# Margin comments on the white-noise input power theorem

**The statement.** A proof mass $m$ on a base whose acceleration is white noise with autocorrelation $S\,\delta(t)$ absorbs the mean power

$$P=\frac{mS}{2},\tag{1}$$

whatever the spring, the damping and the attached circuit, within the premises of comments 1 and 2. In a steady state the device dissipates this same mean power.

### 1. At "white": what $S$ means

The base moves along one axis with a prescribed acceleration $a(t)$, a Gaussian process with

$$\langle a(t)\rangle=0,\qquad \langle a(t)\,a(t')\rangle=S\,\delta(t-t').$$

Brackets denote ensemble means. The Fourier transform of the autocorrelation is the constant $S$, so $S$ is the two-sided spectral density per hertz. The one-sided density is $G=2S$, in terms of which (1) reads $P=mG/4$.

The change of base velocity, $B(t)=\int_0^t a\,dt'$, is a Wiener process. Its increment $\Delta B$ over a time $\Delta t$ is independent of the earlier motion. Integrating the autocorrelation over both time arguments gives

$$\langle\Delta B\rangle=0,\qquad\langle\Delta B^2\rangle=S\,\Delta t.\tag{2}$$

### 2. At "whatever": the admitted devices

Let $x$ and $v$ be the displacement and velocity of the constant mass $m$ relative to the base. Let $z$ collect the internal variables, such as voltages and currents. The acceleration in an inertial frame is $\dot v+a$, so Newton's law and the circuit equations take the form

$$\dot x=v,\qquad m\dot v=f(x,v,z)-ma(t),\qquad \dot z=g(x,v,z).\tag{3}$$

The force $f$ contains the spring, the damper and the reaction of the transducer. Both $f$ and $g$ may be nonlinear. The premises are these:

- The noise enters through the inertial force $-ma$ and nowhere else.
- The solution exists for all $t\ge0$ and is fixed by the initial state and the base motion up to time $t$. The initial state is independent of $B$ and has finite $\langle v^2\rangle$.
- On each finite time interval, $\langle f^2\rangle\le f_*^2$ for some constant $f_*$.

A piezoelectric harvester with spring potential $U(x)$, viscous coefficient $c$, coupling $\theta$, capacitance $C$, load $R$ and voltage $u$ has the form (3), with

$$f=-U'(x)-cv-\theta u,\qquad C\dot u=\theta v-\frac uR.\tag{4}$$

### 3. At "absorbs": how the work is defined

The absorbed energy $W$ is the work of the inertial force in the frame of the base, formally $-m\int v\,a\,dt$. Since $a$ is white and $v$ responds to it, this integral needs a rule.

Divide $[0,t]$ into steps of length $\Delta t$, with $v_k$ the velocity at the start of step $k$. Integrating (3) over that step gives

$$m(v_{k+1}-v_k)=J_k-m\,\Delta B_k,\tag{5}$$

where $J_k$ is the time integral of $f$ over the step. Multiply by the mean of the end velocities, $\bar v_k=(v_k+v_{k+1})/2$:

$$\tfrac12mv_{k+1}^2-\tfrac12mv_k^2=\bar v_kJ_k-m\bar v_k\,\Delta B_k.\tag{6}$$

This is the work–energy theorem for one step, and its last term is the work of the inertial force. We therefore define

$$W(t)=\lim_{\Delta t\to0}\sum_k\left(-m\bar v_k\,\Delta B_k\right),$$

which is a Stratonovich integral, and $P=d\langle W\rangle/dt$.

### 4. At "$mS/2$": the proof

By (5), $\bar v_k=v_k-\Delta B_k/2+J_k/(2m)$. The work in one step thus splits into three terms:

$$-m\bar v_k\,\Delta B_k=-mv_k\,\Delta B_k+\tfrac12m\,\Delta B_k^2-\tfrac12J_k\,\Delta B_k.\tag{7}$$

**First term.** The velocity $v_k$ is fixed before the increment $\Delta B_k$ occurs. The two are independent, so the mean of their product is $\langle v_k\rangle\langle\Delta B_k\rangle=0$.

**Second term.** By (2) its mean is $mS\,\Delta t/2$. The $t/\Delta t$ steps together contribute $mSt/2$.

**Third term.** The Cauchy–Schwarz inequality, applied to the time integral, gives $\langle J_k^2\rangle\le f_*^2\Delta t^2$. Applied again to the ensemble mean, it gives

$$\langle|J_k\,\Delta B_k|\rangle\le f_*\,\Delta t\,\sqrt{S\,\Delta t}.$$

The third terms together are therefore bounded in mean by $\tfrac12f_*t\sqrt{S\,\Delta t}$, which vanishes as $\Delta t\to0$.

The first two sums converge in mean square, to an Itô integral and to $m/2$ times the quadratic variation of $B$. Mean and limit may therefore be interchanged:

$$\langle W(t)\rangle=\frac{mS}{2}\,t.$$

This proves (1). The spring, damper and circuit enter (7) through $v_k$ and $J_k$, and neither of those terms survives in the mean. No steady state was assumed, so (1) also holds during the transient.

### 5. At "steady state": where the power goes

Let the stored energy be $H=\tfrac12mv^2+V(x,z)$, where $V$ is the continuously differentiable sum of elastic and electrical energies. Summing (6) and passing to the limit shows that the kinetic energy changes by $\int vf\,dt+W$. The equations for $x$ and $z$ contain no noise term, so $V$ obeys the ordinary chain rule. Adding the two changes gives

$$H(t)-H(0)=W(t)-\int_0^tD\,dt',\qquad D=-vf-v\,\partial_xV-g\cdot\partial_zV.$$

Here $D$ is the rate at which the device loses stored energy. For (4), with $V=U+Cu^2/2$, the coupling terms $\mp\theta uv$ cancel and leave $D=cv^2+u^2/R$.

Assume that $H$ and $D$ have finite means. Averaging and differentiating gives

$$\frac{d\langle H\rangle}{dt}=\frac{mS}{2}-\langle D\rangle.\tag{8}$$

In a steady state $\langle H\rangle$ is constant, and hence

$$\langle D\rangle=\frac{mS}{2}.\tag{9}$$

The existence of that state is a separate premise. If $D=0$, equation (8) makes $\langle H\rangle$ grow linearly without bound.

If $D$ consists of the load power and other losses that are non-negative, (9) bounds the mean load power by $mS/2$. At fixed $m$ and $S$, the design then decides the share that reaches the load, while the total is fixed.

### 6. At the factor $1/2$: a check with smooth noise

Replace the delta function by the autocorrelation

$$K(t)=\frac{S}{2\tau}\,e^{-|t|/\tau},$$

which has area $S$ and correlation time $\tau$. Take the device (4) with $U=kx^2/2$ and positive $k$, $c$, $C$ and $R$, so that its free motion decays. Let $\chi(t)$ be the velocity response to a unit force impulse. Laplace transformation of (3) and (4) gives

$$\hat\chi(s)=\left[ms+c+\frac ks+\frac{\theta^2}{Cs+1/R}\right]^{-1}.$$

The stationary velocity is $v(t)=-m\int_0^\infty\chi(t')\,a(t-t')\,dt'$. The mean input power is therefore

$$P_\tau=-m\langle av\rangle=m^2\int_0^\infty\chi(t')K(t')\,dt'=\frac{m^2S}{2\tau}\,\hat\chi(1/\tau),$$

that is,

$$P_\tau=\frac{mS}{2}\left[1+\frac{c\tau}{m}+\frac{k\tau^2}{m}+\frac{\theta^2\tau^2}{m(C+\tau/R)}\right]^{-1}.\tag{10}$$

As $\tau\to0$, this tends to (1). The factor $1/2$ arises because the causal response covers the half of $K$ at positive times, where it starts from $\chi(0^+)=1/m$. At finite $\tau$ this linear device absorbs less than $mS/2$, by an amount that depends on the spring, damper and circuit.

### 7. Illustration: a bistable buckled beam

**The spring.** The model is a massless clamped–clamped beam with length $L$, width $b$, thickness $h$ and Young's modulus $E$. Its cross-section has area $A=bh$ and second moment $I=bh^3/12$. It carries the proof mass at midspan and deflects horizontally. The clamps are moved together by a distance $d$.

Assume the single deflection shape $w(y)=\tfrac12x\,[1-\cos(2\pi y/L)]$, Euler–Bernoulli bending, and a uniform axial strain taken to second order in the slope. The bending energy is $\tfrac12EI\int_0^Lw''^2dy=\pi^4EIx^2/L^3$. The deflection lengthens the centre line by $\tfrac12\int_0^Lw'^2dy=\pi^2x^2/(4L)$. Thus

$$U=\frac{\pi^4EI}{L^3}x^2+\frac{EA}{2L}\left(\frac{\pi^2x^2}{4L}-d\right)^2.$$

Introduce the scales

$$\ell=4\sqrt{I/A},\qquad d_c=\frac{4\pi^2I}{AL},\qquad U_1=\frac{8\pi^4EI^2}{AL^3},$$

and put $\xi=x/\ell$ and $r=d/d_c$. The two energies become $2U_1\xi^2$ and $U_1(\xi^2-r)^2$, with sum

$$U=U_1\left[(\xi^2-r+1)^2+2r-1\right].$$

For $r>1$ there are two wells at $x=\pm\ell\sqrt{r-1}$, separated by the barrier $U_b=U_1(r-1)^2$.

**The circuit.** A coil with constant coupling $\kappa$, resistance $R_c$ and zero inductance feeds a load $R_L$. The current is $i=\kappa v/(R_c+R_L)$ and the reaction force is $-\kappa i$. With mechanical damping $c_m$, the total force is $f=-U'-cv$, where

$$c=c_m+\frac{\kappa^2}{R_c+R_L}.$$

**The steady state.** The probability density $p(x,v,t)$ obeys the Fokker–Planck equation

$$\partial_tp=-v\,\partial_xp+\frac{U'}{m}\,\partial_vp+\partial_v\!\left(\frac{cv}{m}\,p+\frac S2\,\partial_vp\right).$$

Try $p\propto e^{-H/\varepsilon}$ with $H=\tfrac12mv^2+U$. The first two terms on the right cancel for any function of $H$. The last bracket vanishes when $c/m=mS/(2\varepsilon)$, so

$$\varepsilon=\frac{m^2S}{2c}.$$

The quartic growth of $U$ makes this density normalisable. Its velocity factor is Gaussian with $\langle v^2\rangle=\varepsilon/m$. Hence $\langle D\rangle=c\langle v^2\rangle=mS/2$ for every $r$, which confirms (9) by a second route.

**Numbers.** The excitation is $S=$ 0.002 m²/s³. The following model parameters are all assumed:

- Beam: $L=$ 10 mm, $b=$ 1 mm, $h=$ 20 µm and $E=$ 170 GPa.
- Mass and damping: $m=$ 5 × 10⁻⁵ kg and $c_m=$ 0.001 kg/s.
- Circuit: $\kappa=$ 0.5 V s/m, $R_c=$ 50 Ω and $R_L=$ 100 Ω.

They give $\ell=$ 23.1 µm, $d_c=$ 132 nm, $U_1=$ 2.94 nJ and $\varepsilon=$ 0.938 nJ. The root-mean-square displacement follows by quadrature of $x^2$ with the normalised weight $e^{-U/\varepsilon}$.

| $r$ | Wells (µm) | $U_b/\varepsilon$ | $x_{\rm rms}$ (µm) |
|---|---|---|---|
| 0 | one, at 0 | no barrier | 5.98 |
| 3/2 | ±16.3 | 0.785 | 15.0 |
| 2 | ±23.1 | 3.14 | 21.8 |

From the straight beam to the more deeply buckled one, $x_{\rm rms}$ grows more than threefold. In all three cases the model has $v_{\rm rms}=$ 4.33 mm/s and absorbs $mS/2=$ 50.00 nW. Of this, the mechanical damper takes $c_m\langle v^2\rangle=$ 18.75 nW, the coil takes $R_c\langle i^2\rangle=$ 10.42 nW, and the load receives $R_L\langle i^2\rangle=$ 20.83 nW.

The load resistance $R_L$ is varied in the figure, which shows these three powers and their sum for any $r$, with $S$, $m$, $c_m$, $\kappa$ and $R_c$ held at the values above. The coil takes most of the power at small $R_L$ and the mechanical damper at large $R_L$, while the load's share peaks in between, near 122 Ω. The sum stays at $mS/2=$ 50.00 nW throughout, as (9) requires.

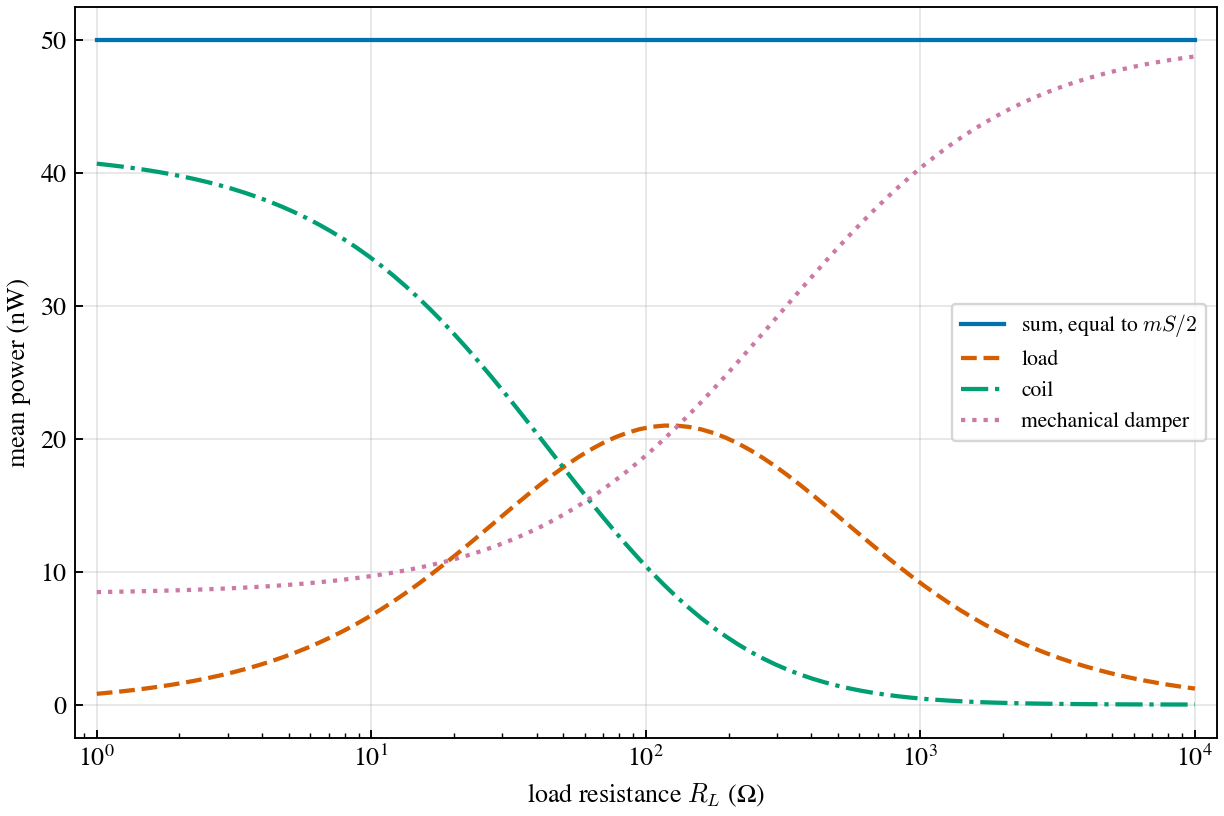

